ARSENIC AT AN OXIDE INTERFACE THAT ADVANCES AS √t

I want the arsenic concentration on the silicon side of a growing oxide. Two processes compete there: the interface sweeps up arsenic as it advances, and the new oxide takes some of it in.

Premises and conventions

The problem is planar. The x axis points into the silicon, x = 0 is the original silicon surface, and the unconsumed silicon is at rest. At t = 0 there is no oxide, and the silicon fills x > 0 with a uniform dopant concentration C_B. The silicon is treated as infinitely deep.

The oxide thickness is X = √(Bt), with a constant B. Growing a thickness X of oxide consumes a thickness aX of silicon, with 0 < a < 1. New oxide forms at the interface and pushes the older oxide outwards as a rigid layer.

All dopant atoms in the silicon diffuse by Fick's law with one constant coefficient D. In the oxide they do not diffuse. All concentrations are atoms per volume. C_s is the concentration in the silicon at the interface, C_ox the one in the oxide as it forms, and at every t > 0 the segregation coefficient m = C_s/C_ox has the same value.

PROBLEM 1. Where is the interface, and how fast does it move?

Express its position s and velocity v through D, t and one dimensionless number b.

Solution. The interface lies at the depth of the consumed silicon:

s = aX = a√(Bt).

Diffusion has the length 2√(Dt), which grows with the same power of time. Their ratio is therefore constant:

b = s/(2√(Dt)) = (a/2)√(B/D).

With this definition,

s = 2b√(Dt),
v = ds/dt = b√(D/t).

So b compares the consumed depth with the diffusion length. A large b means that the interface outruns diffusion, a small b that diffusion has time to spread the dopant over a depth much larger than s.

PROBLEM 2. What does the interface demand of the gradient?

Find the relation between C_s and the slope ∂C/∂x at x = s.

Solution. I count the atoms per unit area that reach the interface during a short time dt, and those that leave it.

Supply from consumed silicon: a slice of thickness v dt disappears, and it held C_s v dt atoms.

Supply by diffusion: the Fick flux in the +x direction is −D ∂C/∂x. The flux towards the interface points the other way, so it delivers +D (∂C/∂x) dt.

Uptake by oxide: silicon of thickness v dt becomes oxide of thickness v dt/a. At concentration C_s/m this new layer holds C_s v dt/(am) atoms.

No atoms are stored in the interface itself, so supply equals uptake:

C_s v + D (∂C/∂x) = C_s v/(am).

Rearranged, this is the boundary condition

D (∂C/∂x) = v C_s [1/(am) − 1]   at x = s.

The sign is set by the product am. If am > 1, the oxide takes up less than the consumed silicon supplies. The slope is then negative, and the surplus diffuses into the silicon. If am < 1, the oxide takes up more, the slope is positive, and the silicon behind the interface feeds it. The factor a enters because the oxide layer is thicker than the silicon it replaces: the oxide gains 1/a units of thickness for each unit of silicon lost.

PROBLEM 3. What profile can the silicon carry?

Solve the diffusion equation for x > s, leaving one amplitude free.

Solution. Since s is proportional to √t, I look for a profile that depends on the single variable η = x/(2√(Dt)). The interface then sits at the fixed value η = b. With C = f(η), the two sides of the diffusion equation become

∂C/∂t = −(η/(2t)) f′,
D ∂²C/∂x² = f″/(4t).

Equating them gives

f″ = −2η f′.

One integration yields f′ proportional to exp(−η²). A second integration introduces the complementary error function

erfc(z) = (2/√π) ∫ from z to ∞ of exp(−y²) dy.

Deep in the silicon C must tend to C_B, which fixes the additive constant:

C(x,t) = C_B + A erfc(x/(2√(Dt))).

For any fixed x > 0, η grows without bound as t → 0, so C → C_B there. The initial condition is therefore met as well. At the interface I read off

C_s = C_B + A erfc(b),
∂C/∂x = −A exp(−b²)/√(πDt).

C_s does not depend on time. The oxide therefore forms with the constant concentration C_s/m, and because nothing diffuses in it, it is uniformly doped.

PROBLEM 4. What is the interface concentration?

Eliminate A and find C_s/C_B.

Solution. I insert the slope from Problem 3 and the velocity from Problem 1 into the boundary condition of Problem 2:

−A D exp(−b²)/√(πDt) = b√(D/t) C_s [1/(am) − 1].

The left side equals −A exp(−b²) √(D/t)/√π. The factor √(D/t) cancels, and

A = −√π b exp(b²) C_s [1/(am) − 1].

This A goes into C_s = C_B + A erfc(b):

C_s = C_B − [1/(am) − 1] √π b exp(b²) erfc(b) C_s.

Collecting the terms in C_s gives the result:

C_s/C_B = 1 / {1 + [1/(am) − 1] √π b exp(b²) erfc(b)},   b = (a/2)√(B/D).

For later use I name the combination

F(b) = √π b exp(b²) erfc(b),

and write r for C_s/C_B. Then 1/r = 1 + [1/(am) − 1] F.

PROBLEM 5. Does a head count give the same answer?

Derive r again from the total number of atoms, without the flux condition of Problem 2.

Solution. The consumed silicon originally held C_B s atoms per unit area. These atoms must now be either in the oxide or in the silicon as an excess over C_B.

The oxide holds C_ox X = (C_s/m)(s/a) = C_s s/(am).

For the silicon I define an effective width L by

∫ from s to ∞ of (C − C_B) dx = (C_s − C_B) L.

With the profile of Problem 3,

L = 2√(Dt) [∫ from b to ∞ of erfc(η) dη] / erfc(b).

Integration by parts gives

∫ from b to ∞ of erfc(η) dη = exp(−b²)/√π − b erfc(b).

By the definition of F, exp(−b²)/√π = b erfc(b)/F. Hence

L = 2b√(Dt) (1/F − 1) = s (1/F − 1).

The atom count now reads

C_s s/(am) + (C_s − C_B) s (1/F − 1) = C_B s.

I divide by C_B s and multiply by F:

r F/(am) + (r − 1)(1 − F) = F.

The terms without r add up to 1 on the right side, so

r [F/(am) + 1 − F] = 1.

The bracket is 1 + [1/(am) − 1] F, the denominator found in Problem 4. The local flux balance and the global count agree.

The count also shows where the swept atoms end up. The oxide holds the share r/(am) of them, and the remaining share 1 − r/(am) is the excess in the silicon. When am < 1 that second share is negative: the silicon is depleted.

PROBLEM 6. Between which limits does the ratio lie?

Find the range of F, and from it the bounds on r.

Solution. I shift the integration variable in erfc(b) by setting y = b + u:

erfc(b) = (2/√π) exp(−b²) ∫ from 0 to ∞ of exp(−u² − 2bu) du.

With z = 2bu this turns F into

F(b) = ∫ from 0 to ∞ of exp(−z − z²/(4b²)) dz.

For each z > 0 the integrand rises with b, so F rises with b. The integrand is positive and smaller than exp(−z), so 0 < F < 1. Leaving out the factor exp(−z) gives the upper bound F < √π b, which sends F to 0 as b → 0. For large b I use exp(−q) ≥ 1 − q with q = z²/(4b²), together with ∫ z² exp(−z) dz = 2 over the same range:

1 − 1/(2b²) < F < 1.

So F → 1 as b → ∞.

Now I write the result as

1/r = (1 − F)·1 + F·[1/(am)].

This is a weighted mean of 1 and 1/(am), with weights that are positive and add up to 1. Three consequences follow.

First, r lies between 1 and am. It moves steadily from 1 at small b to am at large b. In the second limit C_ox = C_s/m = aC_B: the oxide takes in all the swept atoms, diluted by its larger thickness.

Second, am = 1 gives r = 1 for every b. Pile-up requires m > 1/a, and m > 1 by itself does not suffice.

Third, for am > 1 the distance from the upper limit is bounded. From 1/r − 1/(am) = (1 − F)[1 − 1/(am)] and 1 − F < 1/(2b²) I get

am/r − 1 < (am − 1)/(2b²).

An oxide that rejects the dopant completely corresponds to m → ∞. Then r = 1/(1 − F), which is finite at each finite b because diffusion carries the surplus away.

PROBLEM 7. Arsenic-doped silicon in steam at 900 °C

A silicon layer with C_B = 5 × 10¹⁹ arsenic atoms per cm³ is oxidised for 1800 s. Find the interface concentration, the arsenic in the oxide, and the width of the pile-up. How does the answer respond to D?

Solution. I treat this as a model with four assumed parameters at the stated temperature:

B = 5 × 10⁻¹³ cm²/s (assumed)
D = 2 × 10⁻¹⁵ cm²/s (assumed, one constant value for all arsenic in the layer)
a = 0.44 (assumed)
m = 10 (assumed)

The numbers below are therefore results of this model.

Step 1, geometry. The oxide thickness is X = √(Bt) = 300 nm, and the consumed silicon is s = aX = 132 nm. The diffusion length is 2√(Dt) = 37.9 nm. Their ratio is

b = s/(2√(Dt)) = 3.48.

The interface has moved further than the diffusion length.

Step 2, direction of the effect. Here am = 4.40, which exceeds 1, so arsenic piles up. The threshold in this model is m = 1/a = 2.27.

Step 3, interface concentration. The function F has the value

F(b) = 0.9630,

and the result of Problem 4 gives

C_s/C_B = 1/{1 + [1/(am) − 1] F} = 3.91.

Thus C_s = 1.95 × 10²⁰ cm⁻³. The ratio lies between 1 and am, as Problem 6 requires. The relative distance am/r − 1 is 0.126, below its bound (am − 1)/(2b²) = 0.140.

Step 4, where the atoms are. The oxide is uniformly doped at C_ox = C_s/m = 1.95 × 10¹⁹ cm⁻³. The atom budget per unit area is

swept up, C_B s:                 6.60 × 10¹⁴ cm⁻²
in the oxide, C_ox X:            5.86 × 10¹⁴ cm⁻²
excess in silicon, (C_s − C_B)L: 7.38 × 10¹³ cm⁻²

The oxide holds 88.8 % of the swept arsenic, and the pile-up holds the other 11.2 %.

Step 5, width of the pile-up. From Problem 5,

L = s(1/F − 1) = 5.08 nm.

At this depth below the interface the excess C − C_B has dropped to the fraction erfc(b + L/(2√(Dt)))/erfc(b) = 0.374 of its interface value.

Step 6, response to D. I keep B, a, m and t, and change D by a factor of 4 each way. Since b varies as 1/√D, it doubles or halves.

D (cm²/s) | b | C_s/C_B | L (nm)
5.00 × 10⁻¹⁶ | 6.96 | 4.25 | 1.34
2 × 10⁻¹⁵ | 3.48 | 3.91 | 5.08
8.00 × 10⁻¹⁵ | 1.74 | 3.15 | 17.5

Slower diffusion gives a higher and narrower pile-up. Its height cannot pass am = 4.40, because a higher C_s also raises the uptake by the oxide. If the oxide rejected all arsenic at the original D, the ratio would instead be 1/(1 − F) = 27.0.

D varies along the horizontal axis of the plot, which shows C_s/C_B for m = 10, 5 and 1, with B = 5 × 10⁻¹³ cm²/s and a = 0.44 held fixed. As D grows, all three curves approach 1, from above where am > 1 and from below where am < 1. Towards small D the curve for m = 10 levels off beneath its limit am = 4.40.

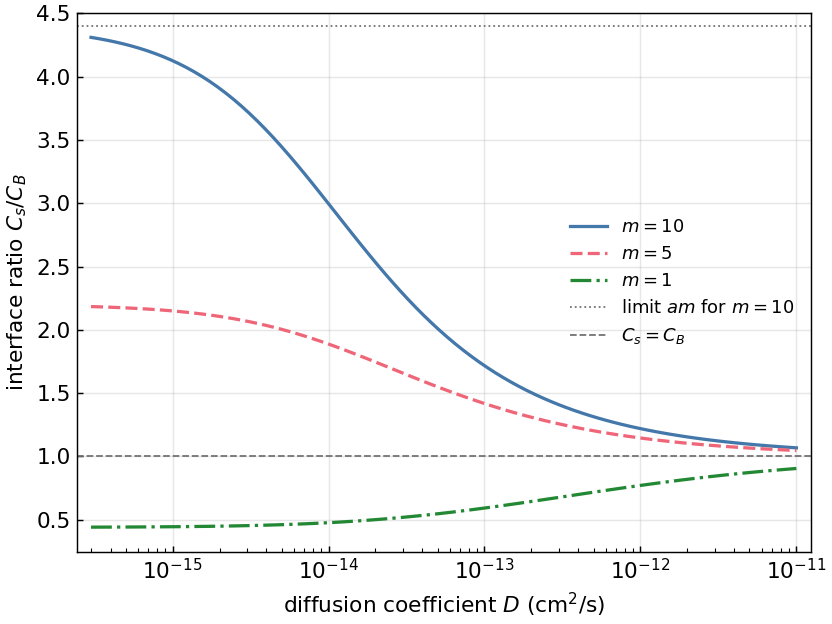

Step 7, response to time. The ratio contains b but not t. Under the same premises, four times the oxidation time doubles X, s and L, while C_s stays at 1.95 × 10²⁰ cm⁻³. The number of excess atoms then doubles through the width of the pile-up, at unchanged height.